# Ham reduction factors of the E ⊗ e ground doublet

Linear coupling of an orbital doublet $E$ to one doubly degenerate vibration $e$ leaves a vibronic doublet in which electronic operators act with reduced strength. Operators of symmetry $A_2$ are multiplied by a factor $p$, and operators of symmetry $E$ by a factor $q$. With $D=E_{\rm JT}/\hbar\omega$, the Jahn–Teller energy in units of the vibrational quantum,

$$q=\frac{1+p}{2},\qquad p=1-4D+O(D^2)\quad(D\ll1),\qquad p\simeq\frac{1}{16D^2}\quad(D\gg1).$$

## Hamiltonian and conventions

The premises are threefold symmetry ($C_{3v}$), one isolated orbital doublet, one harmonic $e$ mode and coupling linear in the displacement. Energies are in units of $\hbar\omega$. The mode coordinates $x=\rho\cos\varphi$ and $y=\rho\sin\varphi$ are in units of the oscillator length.

The electronic states $|+\rangle$ and $|-\rangle$ have opposite orbital angular momentum about the axis, and the Pauli matrices act on this pair. Then $\sigma_z$ is the $A_2$ operator, $(\sigma_x,\sigma_y)$ is the $E$ pair, and $\sigma_\pm=|\pm\rangle\langle\mp|$. The Hamiltonian is

$$H=-\tfrac12\nabla^2+\tfrac12\rho^2+k\rho\left(e^{-i\varphi}\sigma_++e^{i\varphi}\sigma_-\right),\qquad k>0.$$

Its adiabatic sheets are $\rho^2/2\pm k\rho$. The lower sheet has a ring of minima at $\rho=k$ with depth $k^2/2$, so $k^2=2D$.

The coupling changes the vibrational angular momentum $l$ and $\sigma_z/2$ by opposite amounts, which conserves $j=l+\sigma_z/2$. The doublet treated here is the lowest level with $j=\pm\tfrac12$, which becomes the vibrationless level at $D=0$.

## Why q = (1 + p)/2

Each value of $j$ allows two channels, one per electronic state. The two partners are related by time reversal:

$$\Psi_+=\frac{u(\rho)|+\rangle+v(\rho)e^{i\varphi}|-\rangle}{\sqrt{2\pi}},\qquad \Psi_-=\frac{u(\rho)|-\rangle+v(\rho)e^{-i\varphi}|+\rangle}{\sqrt{2\pi}}.$$

The radial functions are real. We write $\langle f|g\rangle=\int_0^\infty fg\,\rho\,d\rho$ and normalise to $\langle u|u\rangle+\langle v|v\rangle=1$. The factors are defined by

$$p=\langle\Psi_+|\sigma_z|\Psi_+\rangle=\langle u|u\rangle-\langle v|v\rangle,\qquad q=\langle\Psi_+|\sigma_+|\Psi_-\rangle=\langle u|u\rangle.$$

The angular integral removes the other elements of $\sigma_+$ and the off-diagonal elements of $\sigma_z$. Within the doublet, $\sigma_z$ therefore acts as $p$ times a Pauli matrix, and $\sigma_x$ and $\sigma_y$ act as $q$ times Pauli matrices.

Adding the normalisation to the expression for $p$ gives $1+p=2q$. The shapes of $u$ and $v$ did not enter, so the relation holds at every $D$ and in any radial basis.

## The two-function model

With $h_0=-\tfrac12\left(\partial_\rho^2+\rho^{-1}\partial_\rho\right)+\tfrac12\rho^2$, the radial equations for the energy $\varepsilon$ are

$$h_0u+k\rho\,v=\varepsilon u,\qquad \left(h_0+\frac{1}{2\rho^2}\right)v+k\rho\,u=\varepsilon v. \tag{1}$$

The smallest basis in which the coupling can act has one normalised function per channel: $f_0$ for $u$ and $f_1$ for $v$. After the constant $\langle f_0|h_0|f_0\rangle$ is dropped, the Hamiltonian is

$$M=\begin{pmatrix}0&\gamma\\\gamma&\Delta\end{pmatrix},$$

$$\gamma=k\langle f_0|\rho|f_1\rangle,\qquad \Delta=\langle f_1|h_0+\frac{1}{2\rho^2}|f_1\rangle-\langle f_0|h_0|f_0\rangle.$$

Let $R=\sqrt{\Delta^2+4\gamma^2}$. For positive $\gamma$ and $\Delta$, the lower eigenvalue $(\Delta-R)/2$ has the eigenvector $(\cos\theta,-\sin\theta)$, with $\tan2\theta=2\gamma/\Delta$ and $0<\theta<\pi/4$. Hence

$$p=\cos2\theta=\frac{\Delta}{R},\qquad q=\cos^2\theta=\frac12\left(1+\frac{\Delta}{R}\right). \tag{2}$$

In this model the relation between $p$ and $q$ is the double-angle formula. Two choices of basis give the two limits.

**Oscillator pair.** Take the states with zero and one quantum, $f_0=\sqrt2\,e^{-\rho^2/2}$ and $f_1=\sqrt2\,\rho\,e^{-\rho^2/2}$. Then $\Delta=1$ and $\gamma=k$, so

$$p_{\rm osc}=\frac{1}{\sqrt{1+8D}}=1-4D+O(D^2).$$

At large $D$ this expression falls as $(8D)^{-1/2}$.

**Ring pair.** Take $f_0=f_1$, a narrow function centred on $\rho=k$. The two $h_0$ terms cancel in $\Delta$, which leaves the centrifugal term. In the limit of zero width, $\Delta=1/(2k^2)=1/(4D)$ and $\gamma=k^2=2D$, so

$$p_{\rm ring}=\frac{1}{\sqrt{1+256D^4}}\simeq\frac{1}{16D^2}\qquad(D\gg1).$$

One power of $1/D$ comes from the shrinking centrifugal energy and the other from the growing coupling. For both pairs the channel weights become equal as $D\to\infty$, so $q\to\tfrac12$.

## Comparison with the full problem

In terms of circular quanta, $\rho e^{i\varphi}=b_+^\dagger+b_-$ and $l=n_+-n_-$. The $j=\tfrac12$ states form a chain labelled by $n=n_++n_-$. Even $n$ belongs to $|+\rangle$ with $l=0$, and odd $n$ to $|-\rangle$ with $l=1$. The nonzero matrix elements are

$$H_{nn}=n+1,\qquad H_{n,n+1}=H_{n+1,n}=k\sqrt{\lfloor n/2\rfloor+1}.$$

If the lowest eigenvector has normalised components $c_n$, then $p=\sum_n(-1)^nc_n^2$.

**Weak coupling.** Perturbation theory gives $c_1=-k+O(k^3)$ and $c_n=O(k^n)$. Thus $\langle v|v\rangle=2D+O(D^2)$, and to first order $p=1-4D$ and $q=1-2D$. The oscillator pair consists of the first two sites of the chain and reproduces this order.

**Strong coupling.** Multiply the first of equations (1) by $v$ and the second by $u$, integrate and subtract. The terms in $h_0$ and $\varepsilon$ cancel, leaving

$$k\left(\langle u|\rho|u\rangle-\langle v|\rho|v\rangle\right)=-\tfrac12\langle u|\rho^{-2}|v\rangle.$$

For $D\gg1$ the state lies within a distance of order one from $\rho=k$. The gap of about $4D$ between the sheets holds it on the lower one, where $v\simeq-u$ and $\langle u|v\rangle\simeq-\tfrac12$. To leading order $\rho$ can be replaced by $k$ on both sides, giving $k^2p\simeq1/(4k^2)$. This is $p\simeq1/(16D^2)$, the limit of the ring pair.

**Numbers.** Let $\varepsilon(s)$ be the lowest eigenvalue of the chain with $s\sigma_z$ added. The Hellmann–Feynman theorem gives $p=\varepsilon'(0)$, evaluated here with 60 chain states.

| $D$ | $p_{\rm osc}$ | $p_{\rm ring}$ | $p$, chain | $q$, chain | $16D^2p$, chain |
|---|---|---|---|---|---|
| 0.01 | 0.962 | 1.00 | 0.962 | 0.9808 | 0.00154 |
| 0.1 | 0.745 | 0.987 | 0.712 | 0.8559 | 0.114 |
| 1 | 0.333 | 0.0624 | 0.137 | 0.5686 | 2.20 |
| 10 | 0.111 | 6.25 × 10⁻⁴ | 7.38 × 10⁻⁴ | 0.5004 | 1.18 |
| 20 | 0.0788 | 1.56 × 10⁻⁴ | 1.69 × 10⁻⁴ | 0.5001 | 1.08 |

In the first row, $(1-p)/(4D)$ is 0.962, against the weak-coupling limit of 1. Extrapolating $16D^2p$ linearly in $1/D$ from the last two rows gives 0.983, against the strong-coupling limit of 1.

The reduction factor $p$ is plotted against $D$ on logarithmic axes for the chain of 60 states and for the two pairs of basis functions. The chain follows $p_{\rm osc}$ at weak coupling and approaches $p_{\rm ring}\simeq1/(16D^2)$ at strong coupling, where $p_{\rm osc}$ falls far too slowly. Neither pair is accurate in the crossover: at $D$ = 1, $p_{\rm osc}$ is 2.4 times the chain value and $p_{\rm ring}$ is 0.45 times that value.

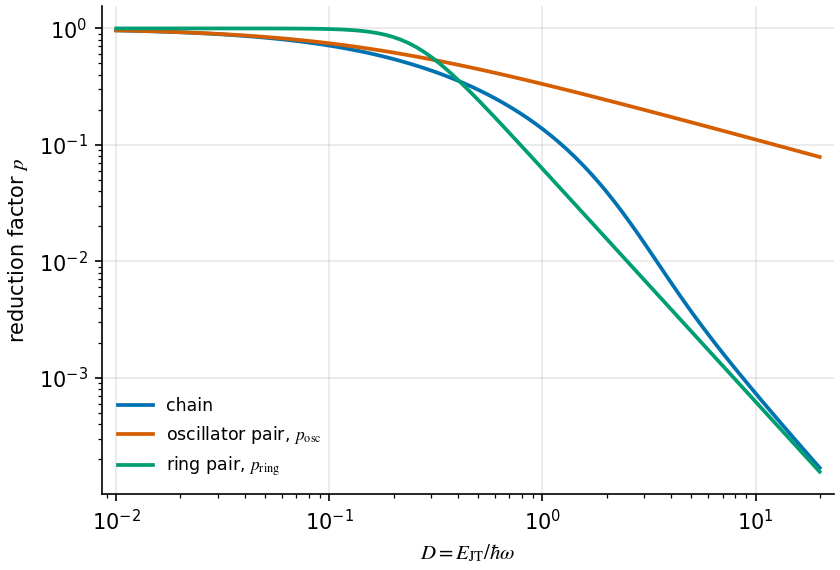

## Spin–orbit splitting of the origin

Add a spin $\tfrac12$ and the axial interaction $\zeta\sigma_zS_z$, with $S_z=\pm\tfrac12$ and $\zeta>0$. Without vibronic coupling it splits the level into two Kramers pairs separated by $\zeta$.

The interaction conserves $j$ and adds $\pm(\lambda/2)\sigma_z$ to the chain, where $\lambda=\zeta/\hbar\omega$. The splitting $\delta$ of the origin, the lowest vibronic level, obeys $\delta/\hbar\omega=\varepsilon(\lambda/2)-\varepsilon(-\lambda/2)$. This difference is odd in $\lambda$, so

$$\delta=p\,\zeta\left[1+O(\lambda^2)\right].$$

To first order in $\zeta$, the splitting is $p$ times the bare value. In the two-function model the interaction replaces $\Delta$ by $\Delta\mp\lambda$ at fixed trace, and the splitting to all orders is

$$\frac{\delta}{\hbar\omega}=\frac12\left[\sqrt{(\Delta+\lambda)^2+4\gamma^2}-\sqrt{(\Delta-\lambda)^2+4\gamma^2}\right]=p\lambda\left[1-\frac{(1-p^2)\lambda^2}{2R^2}+O(\lambda^4)\right]. \tag{3}$$

## Example: a model trigonal defect

Take a model defect in a semiconductor with a $^2E$ level coupled to one local mode. The assumed parameters are $\hbar\omega$ = 80 meV, $D$ = 0.25 and $\zeta$ = 15 meV. They give $E_{\rm JT}$ = 20 meV and $\lambda$ = 0.188. The first row below follows from equations (2) and (3), and the second from the chain.

| Basis | $p$ | $q$ | $p\zeta$ (meV) | $\delta$ to all orders (meV) |
|---|---|---|---|---|
| Oscillator pair | 0.577 | 0.789 | 8.66 | 8.63 |
| Chain | 0.486 | 0.743 | 7.28 | 7.25 |

The oscillator pair overestimates $p$ by 19 %. Within the chain, the first-order value $p\zeta$ differs from $\delta$ by 0.44 %.

The relation between the factors can be checked without using $j$. Diagonalise $H$ in a Cartesian product basis with seven oscillator levels per coordinate. Small terms $\eta\sigma_z$ and $\eta\sigma_x$ split its ground doublet by $2\eta p$ and $2\eta q$, which gives $p$ = 0.486 and $q$ = 0.743, in agreement with the chain.

To first order in $\zeta$, the ratio $\delta/\zeta$ therefore fixes the factor $q$ by which an $E$-type operator is reduced within the doublet, without knowledge of $D$. For the model defect, $(1+\delta/\zeta)/2$ is 0.7418, compared with $q$ = 0.7428.